# Mass and position of a particle from two string modes

## Setting and claim

I want the mass $m$ and the landing point $x$ of a nanoparticle caught by a tensioned string on a chip. My model of the silicon nitride string has length $L$, uniform mass per length $\rho$, total mass $M=\rho L$ and tension $T$. It is clamped at $z=0$ and $z=L$. The silica particle is a point mass. I write

$$\mu=\frac{m}{M},\qquad \xi=\frac{x}{L},\qquad 0<\xi<1 .$$

The bare string has angular frequencies $\omega_n$ and the loaded one $\Omega_n$, with $n=1,2,\dots$. I count a drop as positive:

$$d_n=\frac{\omega_n-\Omega_n}{\omega_n}.$$

To leading order in $\mu$, at fixed $\xi$, the claim is

$$\boxed{\;\frac{m}{M}=\frac{4d_1^2}{4d_1-d_2},\qquad \cos^2\frac{\pi x}{L}=\frac{d_2}{4d_1}\;}$$

The second relation gives one point in each half of the string, $x$ and $L-x$.

## Route A: virtual work and reciprocity

I let the string move as $u(z)\cos\Omega t$. The principle of virtual work, with inertial forces included, says that for every admissible displacement $v(z)$ that vanishes at the clamps

$$T\int_0^L u'v'\,dz=\Omega^2\left[\rho\int_0^L uv\,dz+m\,u(x)v(x)\right].$$

The bare string obeys the same statement with $m=0$. Its modes are

$$\varphi_n(z)=\sin\frac{n\pi z}{L},\qquad \omega_n=\frac{n\pi}{L}\sqrt{\frac{T}{\rho}} .$$

Now I use each mode as the test displacement of the other problem. With the loaded mode $u_n$ and $v=\varphi_n$,

$$T\int_0^L u_n'\varphi_n'\,dz=\Omega_n^2\left[\rho\int_0^L u_n\varphi_n\,dz+m\,u_n(x)\varphi_n(x)\right].$$

With the bare mode $\varphi_n$ and $v=u_n$,

$$T\int_0^L \varphi_n'u_n'\,dz=\omega_n^2\,\rho\int_0^L \varphi_nu_n\,dz .$$

The left sides are equal. I subtract, and the elastic term disappears:

$$(\omega_n^2-\Omega_n^2)\,\rho\int_0^L u_n\varphi_n\,dz=\Omega_n^2\,m\,u_n(x)\varphi_n(x).$$

No expansion has been made so far. Dividing by $\Omega_n^2\rho\int u_n\varphi_n\,dz$ and using $m/\rho=\mu L$ gives

$$\frac{\omega_n^2}{\Omega_n^2}-1=\mu L\,\frac{u_n(x)\varphi_n(x)}{\int_0^L u_n\varphi_n\,dz}.$$

The bare frequencies are distinct, so by perturbation theory for a simple eigenvalue the suitably scaled $u_n$ tends to $\varphi_n$ as $\mu\to0$. Since $\int_0^L\varphi_n^2\,dz=L/2$, the right side tends to $2\mu\sin^2(n\pi\xi)$. On the left, $\Omega_n=\omega_n(1-d_n)$ gives

$$\frac{1}{(1-d_n)^2}-1=2d_n+O(d_n^2).$$

Hence, to leading order,

$$d_n=\mu\sin^2(n\pi\xi).$$

For the first two modes I set $s=\sin^2(\pi\xi)$. The double-angle formula gives

$$d_1=\mu s,\qquad d_2=4\mu s(1-s).$$

Away from the clamps $s>0$, so I may divide:

$$\frac{d_2}{4d_1}=1-s=\cos^2(\pi\xi).$$

This is the position. For the mass I put $s=1-d_2/(4d_1)$ into $\mu=d_1/s$:

$$\mu=\frac{d_1}{1-d_2/(4d_1)}=\frac{4d_1^2}{4d_1-d_2}.$$

The denominator is positive, because $4d_1-d_2=4\mu s^2$.

## Route B: matching waves at the particle

Here I solve the loaded string first and let $\mu$ become small afterwards. On either side of the particle the wave equation gives sinusoids of wavenumber $k$, with $\Omega=k\sqrt{T/\rho}$. The clamps fix their form:

$$u=A\sin kz\quad(z<x),\qquad u=B\sin k(L-z)\quad(z>x).$$

Two conditions hold at $z=x$. The displacement is continuous:

$$A\sin kx=B\sin k(L-x).$$

The kink in the string supplies the force on the particle, $T[u'(x^+)-u'(x^-)]=-m\Omega^2u(x)$. With $K=kL$ and $m\Omega^2/(Tk)=\mu K$ this reads

$$A\left[\cos kx-\mu K\sin kx\right]+B\cos k(L-x)=0.$$

A nonzero pair $(A,B)$ requires a vanishing determinant. The addition theorem then gives

$$\sin K=\mu K\,\sin(K\xi)\,\sin\big(K(1-\xi)\big).$$

I did not divide by $u(x)$, so a particle sitting on a node is covered too.

Next I turn the product of sines into a difference of cosines and solve for the term that contains the position:

$$\cos\big(K(1-2\xi)\big)=\cos K+\frac{2\sin K}{\mu K}.$$

The branch of mode $n$ starts at $K=n\pi$ when $\mu=0$. The frequency is proportional to $K$, so $K_n=n\pi(1-d_n)$. The characteristic equation gives $|\sin K_n|\le\mu K_n$, so $d_n$ is of order $\mu$ on this branch. Expanding,

$$\sin K_1=\pi d_1+\dots,\qquad \sin K_2=-2\pi d_2+\dots .$$

With $\theta=\pi(1-2\xi)$ the two modes give, at leading order,

$$\cos\theta=-1+\frac{2d_1}{\mu},\qquad \cos2\theta=1-\frac{2d_2}{\mu}.$$

I eliminate the position through $\cos2\theta=2\cos^2\theta-1$:

$$1-\frac{2d_2}{\mu}=2\left(\frac{2d_1}{\mu}-1\right)^2-1=\frac{8d_1^2}{\mu^2}-\frac{8d_1}{\mu}+1 .$$

Cancelling the 1 and multiplying by $-\mu^2/2$ gives $\mu d_2=4\mu d_1-4d_1^2$, hence

$$\mu=\frac{4d_1^2}{4d_1-d_2}.$$

I put this back into the first mode:

$$\cos\theta=-1+\frac{4d_1-d_2}{2d_1}=1-\frac{d_2}{2d_1}.$$

Since $\cos\theta=-\cos(2\pi\xi)=1-2\cos^2(\pi\xi)$, the position follows:

$$\cos^2(\pi\xi)=\frac{d_2}{4d_1}.$$

Route A found the drops first and inverted them. Route B eliminated the position between two characteristic equations. They end at the same pair of formulas.

## What each route assumes

**Both routes.**

- The string is uniform, has no bending stiffness and vibrates in one transverse plane at small amplitude without damping.
- The clamps hold the displacement at zero.
- The particle is a point mass that moves with the string. It has no rotary inertia and leaves the tension unchanged.
- The drops come from this one particle, and $\mu$ is small enough to keep the leading order.

**Route A alone.** I need the principle of virtual work and the convergence of the loaded mode shape to the bare one. I do not need the loaded shape itself. Uniformity enters when I insert the sine shapes and their norm $L/2$.

**Route B alone.** I need the force balance at the kink and constant $T$ and $\rho$ on each side of the particle, so that the pieces are sinusoids of one wavenumber. In return, the characteristic equation holds for any $\mu$ within the model. Smallness enters at the last expansion.

## A worked case

I set the readings to $d_1=$ 4 × 10⁻⁵ and $d_2=$ 6 × 10⁻⁵. The formulas give

- $m/M=$ 6.40 × 10⁻⁵,
- $x/L=$ 0.290, or its mirror value 0.710.

For absolute values I use a model string with assumed length 200 µm, width 2 µm, thickness 100 nm and density 3000 kg/m³. Its mass is 1.20 × 10⁻¹³ kg. The particle then has mass 7.68 × 10⁻¹⁸ kg and sits 58.0 µm from one of the two clamps. With an assumed particle density of 2000 kg/m³, a sphere of this mass has a diameter of 194 nm. The tension was not needed, because it cancels in the fractional drops.

The mass ratio $m/M$ that each reading alone would imply, $d_n/\sin^2(n\pi x/L)$, is plotted against the position $x/L$ for part of one half of the string, with $d_1=$ 4 × 10⁻⁵ and $d_2=$ 6 × 10⁻⁵ held fixed. Either reading by itself allows a whole curve of masses and positions. The two curves cross only once in this range, at $x/L=$ 0.290 and $m/M=$ 6.40 × 10⁻⁵, the pair given by the formulas.

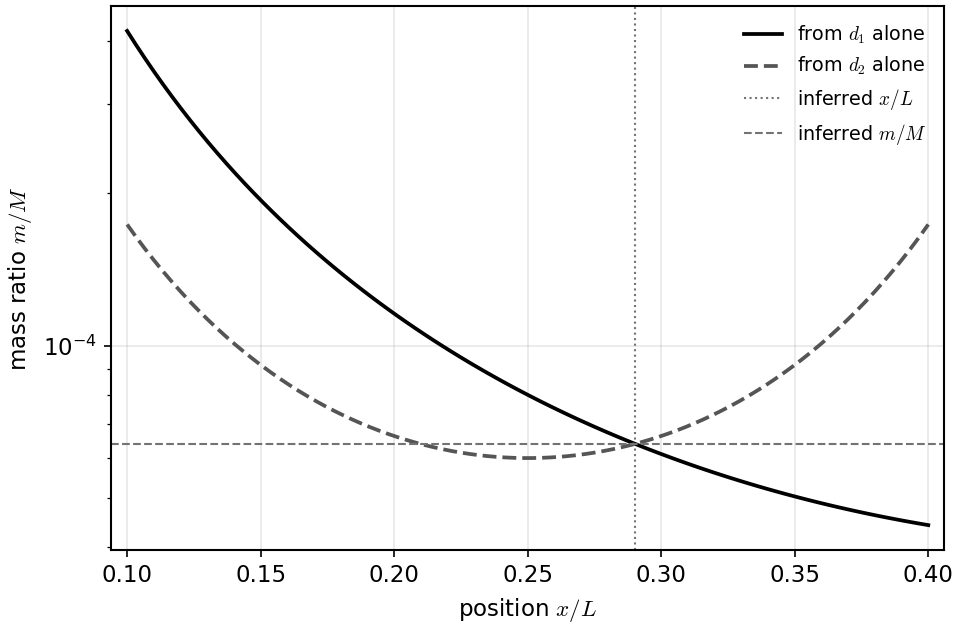

To check the leading order I put the inferred $\mu$ and $\xi$ into the characteristic equation of Route B and solve it numerically for both modes. The drops it returns differ from the readings by relative amounts of 8.3 × 10⁻⁷ for mode 1 and 1.0 × 10⁻⁴ for mode 2.

## How reading errors carry over

Small errors $\delta d_1$ and $\delta d_2$ propagate through the derivatives of the boxed formulas. With $s=\sin^2(\pi\xi)$,

$$\delta\mu=\frac{2s-1}{s^2}\,\delta d_1+\frac{1}{4s^2}\,\delta d_2,$$

$$\delta\xi=\frac{4(1-s)\,\delta d_1-\delta d_2}{4\pi d_1\sin(2\pi\xi)} .$$

At $s=1/2$, a quarter of the length from a clamp, the mass does not respond to $\delta d_1$ at first order. At the midpoint $\sin(2\pi\xi)=0$ and the linear formula for $\delta\xi$ breaks down, because $d_2$ there grows with the square of the offset from the middle.

For independent errors with an assumed standard deviation of 10⁻⁷ in each drop, the terms add in quadrature. In the worked case the standard deviation of the mass is 0.14 percent of the mass, and that of the position is 74 nm.